**Student:** How can one Hamiltonian produce so many magnetic operators?

**Lecturer:** Expand the square. Use SI-based atomic units ($\mu_0/4\pi=\alpha^2$), a nonrelativistic electron of charge $-1$ and $g=2$, a uniform field $\mathbf B$, and a fixed point nucleus $K$ with classical moment $\mathbf m$:

$$H=\tfrac12(\mathbf p+\mathbf A)^2+V+\mathbf s\cdot(\nabla\times\mathbf A),\qquad \mathbf A=\tfrac12\mathbf B\times\mathbf r_O+\alpha^2\frac{\mathbf m\times\mathbf r_K}{r_K^3}.$$

Positions $\mathbf r_O,\mathbf r_K$ are measured from the gauge origin $O$ and from $K$, and $\mathbf L_X=\mathbf r_X\times\mathbf p$. Since $\nabla\cdot\mathbf A=0$, the perturbation is $\mathbf A\cdot\mathbf p+A^2/2+\mathbf s\cdot(\nabla\times\mathbf A)$:

| Term | Operator |
|---|---|
| Zeeman | $\mathbf B\cdot(\mathbf L_O/2+\mathbf s)$ |
| Diamagnetic | $[B^2r_O^2-(\mathbf B\cdot\mathbf r_O)^2]/8$ |
| Orbital hyperfine | $\alpha^2\mathbf m\cdot\mathbf L_K/r_K^3$ |
| Spin-dipole | $\alpha^2[3(\mathbf s\cdot\mathbf r_K)(\mathbf m\cdot\mathbf r_K)-r_K^2\,\mathbf s\cdot\mathbf m]/r_K^5$ |
| Fermi contact | $(8\pi/3)\alpha^2\,\mathbf m\cdot\mathbf s\,\delta(\mathbf r_K)$ |
| Bilinear | $\alpha^2[(\mathbf B\cdot\mathbf m)(\mathbf r_O\cdot\mathbf r_K)-(\mathbf B\cdot\mathbf r_K)(\mathbf m\cdot\mathbf r_O)]/(2r_K^3)$ |
| Quadratic nuclear | $\alpha^4(\mathbf m\times\mathbf r_K)^2/(2r_K^6)$ |

**Student:** I get no delta function from that curl.

**Lecturer:** Integrate the nuclear field over a ball around $K$. The divergence theorem gives $\oint\mathbf n\times\mathbf A\,dS=(8\pi/3)\alpha^2\mathbf m$. The dipolar part averages to zero on each sphere, so a delta function carries this.

**Student:** But $O$ is arbitrary, and your operators depend on it!

**Lecturer:** Moving $O$ by $\mathbf d$ subtracts $\mathbf k=\tfrac12\mathbf B\times\mathbf d$ from $\mathbf A$. Because

$$(\mathbf p+\mathbf A-\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\psi=e^{i\mathbf k\cdot\mathbf r}(\mathbf p+\mathbf A)\psi,$$

each eigenfunction $\psi$ becomes $e^{i\mathbf k\cdot\mathbf r}\psi$ with unchanged energy.

**Student:** Show me, for sodium's 3s electron.

**Lecturer:** Model it by the ground state $\psi_s\propto e^{-\omega r^2/2}$ of $V=\omega^2r^2/2$, centred on $K$. Add one excited orbital, $\psi_y=\sqrt{2\omega}\,y\,\psi_s$. Put $\mathbf B$ along $z$, $O$ at $(d,0,0)$, and initially $\mathbf m=0$. The orbital perturbation is

$$\tfrac12B(L_{K,z}-d\,p_y)+\tfrac18B^2[(x-d)^2+y^2].$$

We have $p_y\psi_s=i\sqrt{\omega/2}\,\psi_y$, while $\langle x^2+y^2\rangle$ is $1/\omega$ in $\psi_s$ and $2/\omega$ in $\psi_y$. For spin projection $s_z$,

$$H=E_s\mathbb 1+\begin{pmatrix}0&iv\\-iv&\Delta\end{pmatrix},\qquad E_s=\frac{3\omega}2+Bs_z+\frac{B^2}{8\omega}+\frac{B^2d^2}8,$$

with $v=Bd\sqrt{\omega/8}$ and $\Delta=\omega+B^2/(8\omega)$. The lower eigenvalue is

$$E=E_s+\frac\Delta2-\sqrt{\frac{\Delta^2}4+v^2}=\frac{3\omega}2+Bs_z+\frac{B^2}{8\omega}+\frac{B^4d^2(1+\omega d^2)}{64\omega^2}+O(B^6).$$

The paramagnetic shift $-v^2/\omega=-B^2d^2/8$ cancels the diamagnetic excess.

**Student:** Yet $d$ survives at fourth order.

**Lecturer:** Through truncation. Without it, at $d=0$, the transverse frequency becomes $\Omega=\sqrt{\omega^2+B^2/4}$ and the lowest energy is $\omega/2+\Omega+Bs_z$. The gauge transformation extends this to every $d$. Our result agrees through $B^2$ because

$$e^{iBdy/2}\psi_s=\psi_s+\frac{iBd}{\sqrt{8\omega}}\psi_y+O(B^2).$$

The next term contains $y^2\psi_s$, which lies outside our basis.

**Student:** And the nucleus?

**Lecturer:** Take $\mathbf m$ along $z$ and keep orders $m$ and $Bm$. The orbital hyperfine and spin-dipole terms average to zero in $\psi_s$, and parity removes the terms linear in $d$. With $\psi_s(0)^2=(\omega/\pi)^{3/2}$ and $\langle1/r\rangle=2\sqrt{\omega/\pi}$, the contact and bilinear energies are

$$E_{\rm FC}=\frac{8\pi}3\alpha^2ms_z\left(\frac\omega\pi\right)^{3/2},\qquad E_{Bm}=\frac{\alpha^2Bm}3\left\langle\frac1r\right\rangle.$$

Assume $\omega$ = 0.1 hartree and $m$ = 2 nuclear magnetons, so the numbers are the model's, not sodium's. At 1 T, with $s_z=1/2$:

| Energy (eV) | $d=0$ | $d$ = 10 bohr |
|---|---|---|
| Spin Zeeman | 5.79 × 10⁻⁵ | 5.79 × 10⁻⁵ |
| Fermi contact | 1.88 × 10⁻⁸ | 1.88 × 10⁻⁸ |
| Bilinear | 3.99 × 10⁻¹³ | 3.99 × 10⁻¹³ |
| Diamagnetic | 6.16 × 10⁻¹⁰ | 6.772 × 10⁻⁹ |
| Paramagnetic | 0 | −6.156 × 10⁻⁹ |
| Sum of last two | 6.16 × 10⁻¹⁰ | 6.16 × 10⁻¹⁰ |

The diamagnetic and paramagnetic parts each depend on the origin; their sum does not.

The plot below shows these two second-order shifts and their sum as $O$ moves along $x$, at $B$ = 1 T and $\omega$ = 0.1 hartree. The diamagnetic parabola rises by $B^2d^2/8$ and the paramagnetic one falls by exactly as much. Wherever you put $O$, the sum stays at $B^2/(8\omega)$, or 6.16 × 10⁻¹⁰ eV.

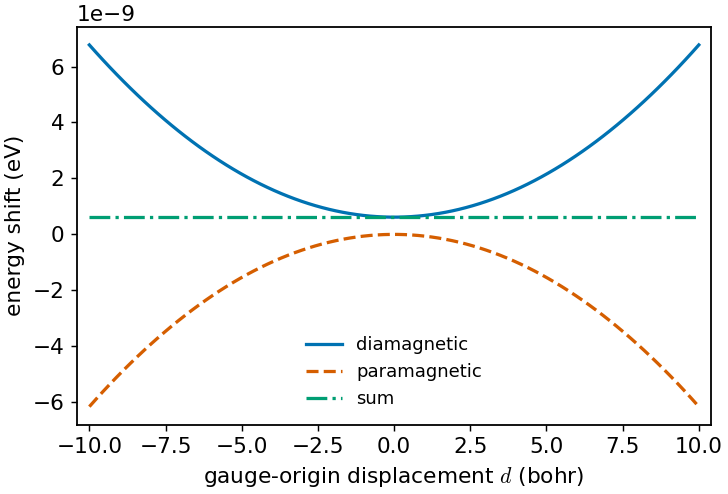

